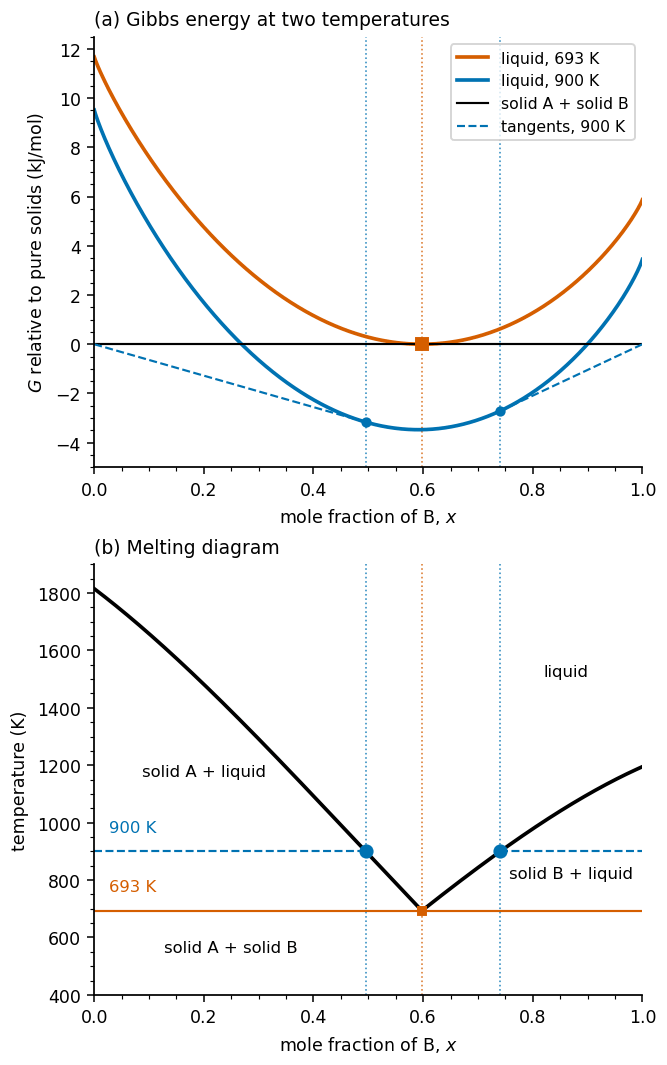

The curves belong to a model alloy whose components mix when liquid but crystallise as pure A and pure B. In panel (a), read the three marked points, then lay a ruler along the tangent at each and note where it meets the two side walls. For the blue dots, one end is drawn and the other follows from the slope: the left line falls 3.2 kJ/mol over 0.50 in $x$, so it reaches $-3.2/0.50=-6.4$ kJ/mol at the right wall.

| Marked liquid | $x$ | $G$ (kJ/mol) | Tangent at $x=0$ (kJ/mol) | Tangent at $x=1$ (kJ/mol) |
|---|---|---|---|---|
| left blue dot | 0.50 | −3.2 | 0 | about −6.4 |
| right blue dot | 0.74 | −2.7 | about −10 | 0 |
| orange square | 0.60 | 0 | 0 | 0 |

The last two columns are chemical potentials: that of A in the liquid relative to solid A, and that of B relative to solid B. A zero means that the liquid is in equilibrium with that solid. A negative value means that crystals of that component would dissolve.

So the two blue dots, whose $G$ values are nearly alike, describe opposite situations. The left liquid is saturated with A but would still dissolve B; the right one is saturated with B and would dissolve A. Follow their dotted lines down to panel (b), and each lands on its own branch of the melting curve.

Now lay the ruler along the blue curve where the orange dotted line crosses it. It is almost level, with both ends roughly 3.5 kJ/mol below zero: at 900 K this liquid would dissolve either solid. Cooled to 693 K, the same liquid has both ends at zero, as the orange row shows.

This is what solving for the crossing of the two branches means. Each branch demands one zero in the table; the eutectic point demands two in the same row, so a single straight line must serve both solids and the liquid.

The calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
